# Joint shear strain from distance to neutral point

## Statement

A component (subscript $c$) and a board (subscript $s$) are joined by solder joints of height $h$. The assembly is free of stress when both bodies are at temperature $T_0$. The component is then brought to the uniform temperature $T_c$ and the board to the uniform temperature $T_s$. Both bodies are so stiff that the forces from the joints do not deform them, and both stay flat and parallel. A joint at in-plane distance $L$ from the neutral point then has the shear strain

$$
\gamma=\frac{L}{h}\,\bigl|\alpha_s(T_s-T_0)-\alpha_c(T_c-T_0)\bigr| .
$$

**Conventions.**

- $\gamma$ is the engineering shear strain of the joint as a whole: the in-plane displacement of its board pad relative to its component pad, divided by $h$. The height $h$ and the distance $L$ are measured in the stress-free state at $T_0$, where the two pads lie opposite each other.
- $\alpha$ is the mean linear expansion coefficient between $T_0$ and the final temperature $T$. A free length $\ell_0$ at $T_0$ becomes $\ell_0[1+\alpha(T-T_0)]$.
- The free thermal strains are $\varepsilon_c=\alpha_c(T_c-T_0)$ and $\varepsilon_s=\alpha_s(T_s-T_0)$, and their mismatch is $\Delta=\varepsilon_s-\varepsilon_c$.
- The neutral point is the in-plane point at which component and board have no relative displacement.
- The signed strain is $\gamma_\pm=L\Delta/h$. It is positive when the board pad has moved outward relative to the component pad. The statement gives its magnitude.

## Consequences for a thermal cycle

**Strain range.** Let a cycle lead from state 1 to state 2. Subtracting the signed strains removes $T_0$:

$$
\gamma_{\pm,2}-\gamma_{\pm,1}=\frac{L}{h}\bigl[\alpha_s(T_{s2}-T_{s1})-\alpha_c(T_{c2}-T_{c1})\bigr],
$$

where each $\alpha$ is taken as constant over the temperatures of the cycle. The magnitude of this difference is the change of strain between the two states. If the signed strains of the two states have opposite signs, their magnitudes add.

**Zero strain.** Every joint is free of shear when $\Delta=0$, that is, when

$$
T_s-T_0=\frac{\alpha_c}{\alpha_s}(T_c-T_0).
$$

For unequal coefficients and $T_c\neq T_0$, this state has unequal temperatures.

**Equal temperatures.** For $T_c=T_s=T$ the statement reduces to $\gamma=(L/h)\,|\alpha_s-\alpha_c|\,|T-T_0|$.

## Example: bare silicon flip chip on an organic laminate

The chip has no underfill. Its expansion coefficient is 2.6 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL), and the model takes this value as constant over the cycle. The laminate is a model material with an assumed in-plane coefficient of 16 ppm/K. The outer joint on the centre line lies at $L=$ 5 mm, the joint height is $h=$ 0.08 mm, and the stress-free temperature is $T_0=$ 293 K.

| State | $T_c$ (K) | $T_s$ (K) | $\gamma_\pm$ (%) |
|---|---|---|---|
| 1: chip warm, laminate still at $T_0$ | 333 | 293 | −0.650 |
| 2: steady operation | 373 | 353 | 4.70 |
| 3: both at the chip temperature of state 2 | 373 | 373 | 6.70 |

In state 2 the free thermal strains are 208 ppm for the chip and 960 ppm for the laminate. The pads are displaced by 3760 nm relative to each other.

States 1 and 2 have opposite signs: the chip expands first and the laminate then overtakes it. The change of strain from state 1 to state 2 is therefore 5.35 %, which is more than the strain of state 2 alone. With the chip at 373 K, the shear vanishes at a laminate temperature of 306 K.

## First derivation: geometry of free expansion

This route follows the positions of the pads and uses no forces.

**Step 1: map of one body.** A body with uniform temperature, isotropic expansion and no stress changes every internal distance by the same factor $1+\varepsilon$. Dividing the new positions by this factor gives a map that preserves all distances, hence a rigid motion. A point of the pad plane with in-plane position $\mathbf r$ at $T_0$ therefore moves to

$$
\mathbf r'=(1+\varepsilon)\,\mathsf R\,\mathbf r+\mathbf c ,
$$

with a rotation $\mathsf R$ and a translation $\mathbf c$. The bodies stay parallel, so $\mathsf R$ is a rotation within the plane.

**Step 2: both bodies.** Let the bodies not rotate relative to each other. In axes that turn with them, $\mathsf R$ is the identity for both, and

$$
\mathbf r_c'=(1+\varepsilon_c)\mathbf r+\mathbf c_c,\qquad
\mathbf r_s'=(1+\varepsilon_s)\mathbf r+\mathbf c_s .
$$

The two pads of a joint share the same $\mathbf r$ at $T_0$. Their relative displacement is

$$
\mathbf d(\mathbf r)=\mathbf r_s'-\mathbf r_c'=\Delta\,\mathbf r+\mathbf c,\qquad \mathbf c=\mathbf c_s-\mathbf c_c .
$$

**Step 3: neutral point.** For $\Delta\neq0$ the relative displacement vanishes at one point,

$$
\mathbf r_0=-\frac{\mathbf c}{\Delta}.
$$

Inserting $\mathbf c=-\Delta\,\mathbf r_0$ gives

$$
\mathbf d(\mathbf r)=\Delta\,(\mathbf r-\mathbf r_0).
$$

The relative displacement points along the line from the neutral point to the joint. If $\Delta=0$ and a neutral point exists, then $\mathbf c=0$ and $\mathbf d$ vanishes everywhere, in agreement with the same formula.

If the assembly and its joint array are mirror-symmetric about two perpendicular planes, and the deformation keeps this symmetry, $\mathbf d$ at the centre must equal its own mirror image in both planes. Both in-plane components are then zero, so the neutral point is the centre.

**Step 4: strain.** With $|\mathbf r-\mathbf r_0|=L$ the length of the relative displacement is $L|\Delta|$. Division by the joint height gives

$$
\gamma=\frac{|\mathbf d|}{h}=\frac{L}{h}|\Delta|
=\frac{L}{h}\bigl|\alpha_s(T_s-T_0)-\alpha_c(T_c-T_0)\bigr| .
$$

This is the statement, for a joint in any in-plane direction. $\blacksquare$

## Second derivation: minimum of elastic energy

This route lets the joints pull on deformable bodies, finds the equilibrium from the energy, and then makes the bodies stiff.

**Step 1: model.** Take a straight strip of the assembly with the joints at $-a\le x\le a$. Component and board carry axial force and do not bend. Their axial stiffnesses per unit width are $K_c=E_ct_c$ and $K_s=E_st_s$, with Young's modulus $E$ along the strip and thickness $t$. The joints cover the fraction $f$ of the area and are treated as a continuous layer with shear modulus $G$.

Let $u_c(x)$ and $u_s(x)$ be the displacements along the strip, and let $d=u_s-u_c$. A joint has the shear strain $d/h$ and the energy $\tfrac12G(d/h)^2$ per unit volume. Per unit area of the strip this gives $\tfrac12kd^2$ with

$$
k=\frac{fG}{h}.
$$

Only the part of the axial strain beyond the free thermal strain stores energy. The energy per unit width is

$$
U=\int_{-a}^{a}\left[\frac{K_c}{2}(u_c'-\varepsilon_c)^2+\frac{K_s}{2}(u_s'-\varepsilon_s)^2+\frac{k}{2}(u_s-u_c)^2\right]dx .
$$

Parts of the board beyond $\pm a$ carry no joints and no load. They expand freely and add no energy.

**Step 2: equilibrium.** Define the axial forces per unit width $N_c=K_c(u_c'-\varepsilon_c)$ and $N_s=K_s(u_s'-\varepsilon_s)$. Small changes $\delta u_c$ and $\delta u_s$ change the energy, after integration by parts, by

$$
\delta U=\bigl[N_c\,\delta u_c+N_s\,\delta u_s\bigr]_{-a}^{a}
-\int_{-a}^{a}\bigl[(N_c'+kd)\,\delta u_c+(N_s'-kd)\,\delta u_s\bigr]dx .
$$

At equilibrium $\delta U=0$ for all such changes. Hence

$$
N_c'=-kd,\qquad N_s'=kd,\qquad N_c(\pm a)=N_s(\pm a)=0 .
$$

Since $U$ is a sum of squares with positive weights, it is convex, and a stationary state is a minimum.

**Step 3: equation for the relative displacement.** The thermal strains do not depend on $x$, so $u_c''=N_c'/K_c$ and $u_s''=N_s'/K_s$. Subtraction gives

$$
d''=\kappa^2d,\qquad \kappa^2=\frac{fG}{h}\left(\frac1{K_c}+\frac1{K_s}\right).
$$

At the ends $u_c'=\varepsilon_c$ and $u_s'=\varepsilon_s$, so $d'(\pm a)=\Delta$.

**Step 4: solution.** The general solution is $d=A\sinh\kappa x+B\cosh\kappa x$. Its slope is $\kappa(A\cosh\kappa x+B\sinh\kappa x)$. Equal slopes at $a$ and $-a$ require $B=0$, and the value $\Delta$ fixes $A$:

$$
d(x)=\Delta\,\frac{\sinh\kappa x}{\kappa\cosh\kappa a}.
$$

For $\Delta\neq0$ this vanishes at $x=0$ and nowhere else. The neutral point thus follows from equilibrium, and a joint at $x=\pm L$ has the distance $L$ from it.

**Step 5: stiff bodies.** Let $K_c$ and $K_s$ grow without bound while $f$, $G$, $h$ and $a$ stay fixed. Then $\kappa\to0$, $\sinh(\kappa L)/\kappa\to L$ and $\cosh\kappa a\to1$. The strain tends to

$$
\gamma=\frac{|d(\pm L)|}{h}\;\longrightarrow\;\frac{L}{h}|\Delta|
=\frac{L}{h}\bigl|\alpha_s(T_s-T_0)-\alpha_c(T_c-T_0)\bigr| .
$$

The modulus and the area fraction of the joints have dropped out. This is the statement, for joints along the strip. $\blacksquare$

### What finite stiffness changes in the strip

For finite stiffness the strain is the stated value times

$$
R=\frac{\sinh\kappa L}{\kappa L\,\cosh\kappa a}
=1-\kappa^2\left(\frac{a^2}{2}-\frac{L^2}{6}\right)+O(\kappa^4).
$$

Since $L\le a$, we have $\cosh\kappa a\ge\cosh\kappa L$ and therefore $R\le\tanh(\kappa L)/(\kappa L)$. The slope of $\tanh q$ is at most 1, so $\tanh q\le q$ for $q\ge0$ and $R\le1$. Within the strip model the stated formula is thus an upper bound. At the end joint, $L=a$, the factor is $R=\tanh(\kappa a)/(\kappa a)$, and the leading loss is $(\kappa a)^2/3$.

The chip of the example, cut as a strip along a cube axis of the crystal, shows the size of this factor. For tension along that axis with free sides, the lateral strain $e_2$ follows from $0=C_{12}e_1+(C_{11}+C_{12})e_2$. Inserting it in $\sigma_1=C_{11}e_1+2C_{12}e_2$ gives

$$
E_c=\frac{\sigma_1}{e_1}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .
$$

With $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018), $E_c=$ 130 GPa. The chip is 0.7 mm thick. The laminate is 1 mm thick and has an assumed Young's modulus of 20 GPa. The joints cover a fraction $f=$ 0.1 of the area, and $a=L=$ 5 mm. The shear moduli in the table are assumed values of a linear elastic model solder. The temperatures are those of state 2.

| $G$ (MPa) | $\kappa a$ | $R$ | $\gamma$ of the end joint (%) |
|---|---|---|---|
| 10 | 0.138 | 0.994 | 4.67 |
| 100 | 0.437 | 0.941 | 4.42 |
| 1000 | 1.38 | 0.638 | 3.00 |

For the softest of these solders the loss $1-R$ is 0.00630, and its leading term is 0.00635. A stiffer solder carries more force between the bodies and shears less, because $\kappa$ grows with $G$.

The stated formula is compared with the strip model for $G=$ 100 MPa and $G=$ 1000 MPa, for joints from the neutral point to the end of the strip. The temperatures of state 2, the half-length $a=$ 5 mm, the joint height $h=$ 0.08 mm and the data of both bodies are held fixed. Both strip curves lie below the straight line of the formula, the one for the stiffer solder further below, and the gap widens toward the end joint.

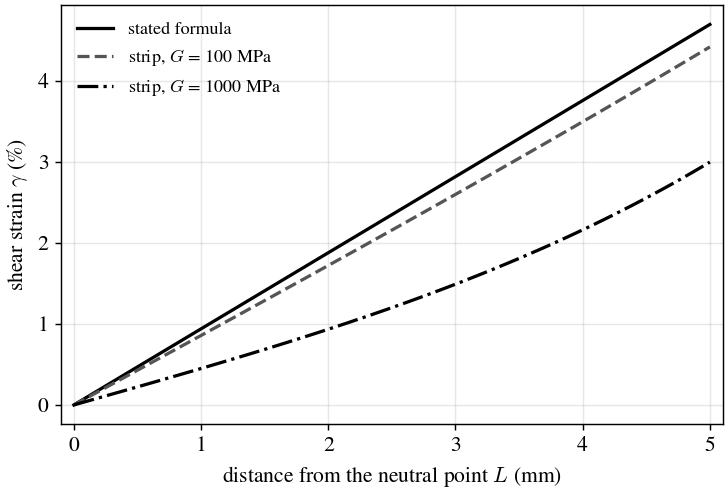

## What each route assumes

**Both routes** assume that

- the assembly is free of stress at $T_0$;
- each body has one uniform temperature and a uniform in-plane expansion coefficient;
- the bodies stay flat and parallel;
- the joint strain is the relative pad displacement divided by the height $h$ at $T_0$.

**The geometric route** assumes in addition that

- each body expands as if the joints exerted no force on it;
- the expansion is the same in all in-plane directions;
- component and board do not rotate relative to each other;
- a neutral point exists. Its position is the centre if the assembly and its deformation have the two mirror planes.

It needs no elastic law for the solder. The result of this route therefore also holds for a joint that yields or creeps, as long as the premises on the two bodies are met.

**The energy route** assumes in addition that

- the assembly is a strip, with displacements and joints along one line;
- component, board and solder are linearly elastic, with stiffnesses that do not vary along the strip;
- the joints act as a continuous layer that stores energy in shear;
- no outer forces act on the ends;
- the stated formula is reached in the limit $\kappa a\to0$.

It does not presuppose free expansion or the position of the neutral point. Free expansion follows from the limit of stiff bodies, and the neutral point follows from the balance of forces.